# Antimony in germanium: the intrinsic carrier density from a solubility curve

**Student:** I'm stuck on the antimony problem. Five germanium samples are equilibrated at 700 °C with dilute antimony sources of different activity $a$, scaled so that the strongest source has $a=1$. The readings, made up for the exercise and rounded to three figures, are the concentrations $C$ of ionized antimony at that temperature.

| Sample | $a$ | $C$ (cm$^{-3}$) |
|---|---|---|
| 1 | 0.01 | 1.99 × 10¹⁷ |
| 2 | 0.03 | 5.46 × 10¹⁷ |
| 3 | 0.1 | 1.68 × 10¹⁸ |
| 4 | 0.3 | 3.71 × 10¹⁸ |
| 5 | 1 | 8.23 × 10¹⁸ |

Each $\ln C$ has an independent Gaussian error of standard deviation $\sigma$, equal to 3 %, and the activities are taken as free of error. I am to find the solubility coefficient and the intrinsic carrier density, with uncertainties. But Henry's law makes $C/a$ constant, and here it falls by a factor of 2.42. How can this be a dilute solution?

**Lecturer:** Each ion enters with an electron, and the cost of that electron depends on the Fermi level. Take a model with these premises. The crystal is uniform, neutral, free of second phases and in equilibrium with the source; "solubility" means this equilibrium concentration. Ionized antimony is a singly charged substitutional donor in ideal dilute solution, and there are no other charged defects. Neither the band edges nor the chemical potential of germanium depends on the doping. The carriers are nondegenerate, so the electron and hole densities are

$$n=n_i\,e^{(E_F-E_i)/k_BT},\qquad p=\frac{n_i^2}{n},$$

where $E_F$ is the Fermi level, $E_i$ its intrinsic position and $n_i$ the intrinsic density at the temperature $T$.

## The forward model

**Lecturer:** For the reaction $\mathrm{Sb(source)}\rightleftharpoons\mathrm{Sb}^++e^-$ the chemical potentials balance:

$$\mu_{\rm ref}+k_BT\ln a=\mu_+^\circ+k_BT\ln\frac{C}{N_s}+E_F .$$

Here $\mu_{\rm ref}$ belongs to the strongest source, $N_s$ is the density of lattice sites, and the constant $\mu_+^\circ$ includes the exchange of a host atom. Thus $C$ is proportional to $a\,e^{-E_F/k_BT}$. Call $C_0$ the value it would have with the Fermi level held at $E_i$. Then

$$C_0=Ka,\qquad C=C_0\,e^{-(E_F-E_i)/k_BT}=C_0\,\frac{n_i}{n}.\tag{1}$$

Henry's law holds for $C_0$, and its coefficient $K$ is your first unknown. The second is $n_i$.

**Student:** Then I put $n=C$ and get $C=\sqrt{C_0n_i}$. But that makes $C/\sqrt a$ constant, and in the table it rises by a factor of 4.14.

**Lecturer:** You dropped the holes. Neutrality reads $n=p+C$. Equation (1) gives $n=n_iC_0/C$ and hence $p=n_iC/C_0$, so

$$\frac{n_iC_0}{C}-\frac{n_iC}{C_0}=C .$$

Multiply by $CC_0$ to get $n_iC_0^2=C^2(n_i+C_0)$. The positive root is

$$C=\frac{C_0}{\sqrt{1+x}},\qquad x=\frac{C_0}{n_i}=\frac{Ka}{n_i},\tag{2}$$

and comparison with (1) gives

$$E_F-E_i=\tfrac12k_BT\ln(1+x).\tag{3}$$

For $x\ll1$ you recover Henry's law, and for $x\gg1$ your square root, $C\to\sqrt{C_0n_i}$. The donors raise the Fermi level, and that suppresses the entry of further donors.

**Student:** So the concentration reaches a ceiling?

**Lecturer:** No. Differentiate (2):

$$\frac{\partial\ln C}{\partial\ln a}=1-g,\qquad g=\frac{x}{2(1+x)}.\tag{4}$$

Since $0<g<\tfrac12$, the logarithmic slope stays between $\tfrac12$ and 1. The self-limitation slows the growth without stopping it.

## Inverting the readings

**Student:** Then I use the two limits. Sample 1 gives $K=C/a$, or 1.99 × 10¹⁹ cm$^{-3}$. Sample 5 then gives $n_i=C^2/(Ka)$, or 3.40 × 10¹⁸ cm$^{-3}$.

**Lecturer:** You haven't shown that either sample is in its limit. By (2), $C^2/(Ka)=n_i\,x/(1+x)$, so even with the correct $K$ your second formula underestimates $n_i$. You can do without the limits. Rearranged, (2) is a straight line in $a$:

$$y\equiv\left(\frac aC\right)^2=A+Ba,\qquad A=\frac1{K^2},\quad B=\frac1{Kn_i}.$$

Samples 1 and 5 give $B=(y_5-y_1)/(a_5-a_1)$ and $A=y_1-Ba_1$, and then $K=1/\sqrt A$ and $n_i=\sqrt A/B$.

**Student:** Two parameters from two points. That would work for any readings.

**Lecturer:** Both $A$ and $B$ must be positive. $B>0$ requires $y_5>y_1$, and $A>0$ requires $y_1/a_1>y_5/a_5$. Together these say

$$\sqrt{a_5/a_1}<C_5/C_1<a_5/a_1 .$$

Your ratio is 41.4, which lies between 10 and 100. The inversion gives 2.04 × 10¹⁹ cm$^{-3}$ for $K$ and 3.96 × 10¹⁸ cm$^{-3}$ for $n_i$.

To use all $N=5$ samples, note that the errors are equal in $\ln C$, so maximum likelihood means least squares in $\ln C$. Label the samples by $j$, put $r=K/n_i$, and define

$$z_j(r)=\ln\frac{C_j}{a_j}+\tfrac12\ln(1+ra_j),\qquad \chi^2=\frac1{\sigma^2}\sum_j\,(z_j-\ln K)^2 ,$$

with $C_j$ and $K$ in the same unit. At fixed $r$ the best $\ln K$ is the mean $\bar z$. Since $\partial z_j/\partial\ln r=g_j$, the value of $g$ at $x_j=ra_j$, the minimum satisfies one equation in $r$:

$$\sum_j\,(z_j-\bar z)\,g_j=0 .$$

Its numerical solution is $r$ = 5.07. This gives $K$ = 2.01 × 10¹⁹ cm$^{-3}$ and $n_i=K/r$ = 3.96 × 10¹⁸ cm$^{-3}$.

| Sample | $x_j$ | $g_j$ | Fitted $C$ (cm$^{-3}$) | Residual $z_j-\bar z$ (%) |
|---|---|---|---|---|
| 1 | 0.0507 | 0.0241 | 1.96 × 10¹⁷ | 1.5 |
| 2 | 0.152 | 0.0660 | 5.62 × 10¹⁷ | -2.8 |
| 3 | 0.507 | 0.168 | 1.64 × 10¹⁸ | 2.6 |
| 4 | 1.52 | 0.302 | 3.80 × 10¹⁸ | -2.3 |
| 5 | 5.07 | 0.418 | 8.15 × 10¹⁸ | 0.9 |

For sample 5 the factor $x/(1+x)$ that your shortcut replaced by 1 is 0.84.

**Student:** I still suspect that a curve with a ceiling would fit as well. Try $C=Ka/(1+ra)$, which also has two parameters.

**Lecturer:** Replace the factor $\tfrac12$ in $z_j$ by 1 and minimize again. Your curve gives $\chi^2$ = 12.4, against 2.57 for (2). With each fit linearized about its optimum, the chi-square law for $N-2=3$ degrees of freedom applies. If your curve were right, a value at least as large as yours would have probability 0.006. The corresponding probability for (2) is 0.46. The readings favor the Fermi-level model.

Compare the two fits with the five readings at 700 °C in the plot of $C/a$ against $a$, where Henry's law is a horizontal line. Equation (2), with $r$ = 5.07, bends away from that line around $x=1$, at $a$ = 0.20, and passes within $\sigma$ of every reading. Your curve, with its own best $K$ and $r$ = 1.4, stays flat too long: it runs below sample 1 and above sample 4, where it misses $\ln C$ by 2.7 standard deviations.

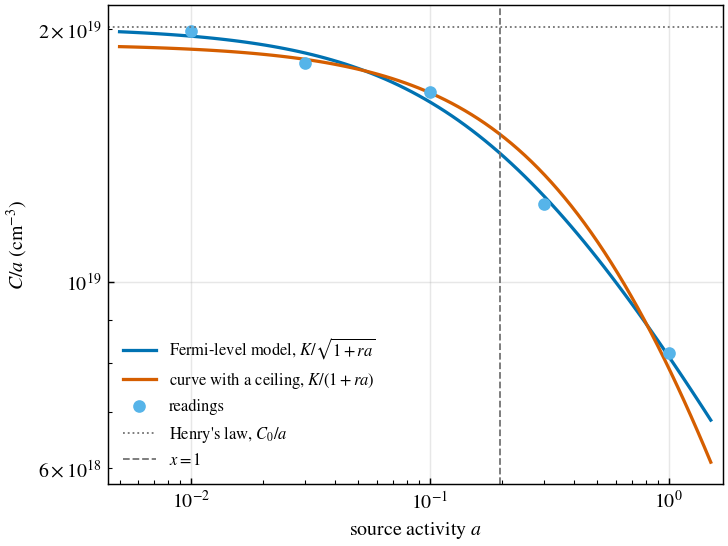

## How random errors carry through

**Student:** With five readings, I expect each parameter to be good to $\sigma/\sqrt5$, or 1.3 %.

**Lecturer:** Work it out to first order in the errors. Change the parameters by $u=\delta\ln K$ and $v=\delta\ln n_i$. From (2),

$$\delta\ln C_j=(1-g_j)\,u+g_j\,v .\tag{5}$$

As a function of $g$, this is a straight line with the value $u$ at $g=0$ and the value $v$ at $g=1$. If the readings have errors $\varepsilon_j$ in $\ln C_j$, the fit responds by drawing the least-squares line through the points $(g_j,\varepsilon_j)$:

$$L(g)=\bar\varepsilon+b\,(g-\bar g),\qquad b=\frac1S\sum_j(g_j-\bar g)\,\varepsilon_j,\qquad S=\sum_j(g_j-\bar g)^2 .$$

Bars denote means over the samples. Reading off $u=L(0)$ and $v=L(1)$,

$$u=\bar\varepsilon-\bar g\,b,\qquad v=\bar\varepsilon+(1-\bar g)\,b .\tag{6}$$

The mean $\bar\varepsilon$ has variance $\sigma^2/N$ and the slope $b$ has variance $\sigma^2/S$. They are uncorrelated because $\sum_j(g_j-\bar g)=0$. Therefore

$$\operatorname{Var}u=\sigma^2\left[\frac1N+\frac{\bar g^2}{S}\right],\qquad \operatorname{Var}v=\sigma^2\left[\frac1N+\frac{(1-\bar g)^2}{S}\right],\tag{7}$$

$$\operatorname{Cov}(u,v)=\sigma^2\left[\frac1N-\frac{\bar g(1-\bar g)}{S}\right].$$

At the fitted parameters $\bar g$ = 0.196 and $S$ = 0.108. The standard error is 2.2 % for $K$ and 7.5 % for $n_i$, with a correlation coefficient of −0.68. Your $\sigma/\sqrt5$ is the error of $L(\bar g)$, which belongs to the combination $K^{1-\bar g}n_i^{\bar g}$.

**Student:** So $n_i$ is less certain than a single reading. That sounds like a poor choice of sources.

**Lecturer:** Part of it is. But the samples lie below $g=\tfrac12$ and you read $n_i$ at $g=1$, so it is an extrapolation for any choice. Because $g_j^2<g_j/2$,

$$S=\sum_jg_j^2-N\bar g^2<N\bar g\left(\tfrac12-\bar g\right).$$

Put that into (7):

$$\operatorname{Var}v>\frac{\sigma^2}{N}\left[1+\frac{(1-\bar g)^2}{\bar g\left(\frac12-\bar g\right)}\right]=\frac{\sigma^2}{N}\left[9+\frac{(1-3\bar g)^2}{\bar g\left(\frac12-\bar g\right)}\right].$$

With $K$ unknown, the relative standard error of $n_i$ therefore exceeds $3\sigma/\sqrt N$, here 4.0 %. To reach that bound you would need a third of the samples at $g=0$ and the rest at $g=\tfrac12$.

**Student:** Why spend any on weak sources? By (5), their sensitivity to $n_i$ vanishes as $g\to0$.

**Lecturer:** They fix $K$. If every $g_j$ tends to $\tfrac12$, then $S\to0$ and both variances in (7) diverge. The readings then determine the product $Kn_i$ but neither factor. You need the strong sources too: with samples 1 to 3 alone, and the same $g_j$, (7) gives a standard error of 26 % for $n_i$.

## Errors that the samples share

**Student:** Suppose the concentration scale is miscalibrated, so that every reading is multiplied by the same factor $\lambda$. Wouldn't the fit get worse?

**Lecturer:** It would not change. Multiplying $K$ and $n_i$ by $\lambda$ in (2) leaves $x$ alone and multiplies $C$ by $\lambda$. Both inferred parameters take on the calibration factor, while $r$ and $\chi^2$ stay as they were. If instead every activity is overstated by a factor $\lambda$, the inferred $K$ is divided by $\lambda$ and $n_i$ is unchanged, since (2) contains $K$ and $a$ as a product.

**Student:** And if my instrument counted all the antimony, neutral atoms included?

**Lecturer:** A neutral atom enters without releasing an electron, so its balance of chemical potentials contains no $E_F$. In ideal dilute solution its concentration is proportional to $a$; write it as $\eta C_0$, with $\eta$ a constant. You would read

$$C+\eta C_0=C\left(1+\eta\sqrt{1+x}\right).$$

To first order in $\eta$ that is an error $\varepsilon_j=\eta\sqrt{1+x_j}$, and (6) converts it into parameter shifts. For these five sources $u/\eta$ = 0.81 and $v/\eta$ = 4.2. Both parameters come out too high, $n_i$ more so, because the neutral atoms add the largest fraction to the strongest samples and hide part of the bend. The bias in $n_i$ equals its random error at $\eta$ = 0.018. That is why the problem has to specify that the readings count ions.

## The size of the self-limitation

**Student:** Then is the suppression itself any better known than $n_i$?

**Lecturer:** Yes. By (2) and (3), $C/C_0$ and $E_F-E_i$ depend on the parameters through $r$ alone, so the concentration calibration cancels. The random error of $\ln r$ is $u-v=-b$, with standard deviation $\sigma/\sqrt S$. Since $\partial\ln(C/C_0)/\partial\ln r=-g$, the relative standard error of $C/C_0$ is $g\sigma/\sqrt S$, and the standard error of the Fermi level is $k_BT\,g\sigma/\sqrt S$.

For the strongest source, $C/C_0$ = 0.406 with a relative standard error of 3.8 %, and the Fermi level lies 76 ± 3 meV above $E_i$.

**Student:** So within the nondegenerate model these readings give $K$ = 2.01 × 10¹⁹ cm$^{-3}$ to 2.2 % and $n_i$ = 4.0 × 10¹⁸ cm$^{-3}$ to 7.5 %. With the Fermi level held at $E_i$, the strongest source would dissolve 2.0 × 10¹⁹ ionized donors per cm$^3$. Their own electrons raise the Fermi level and reduce that to 8.2 × 10¹⁸ per cm$^3$.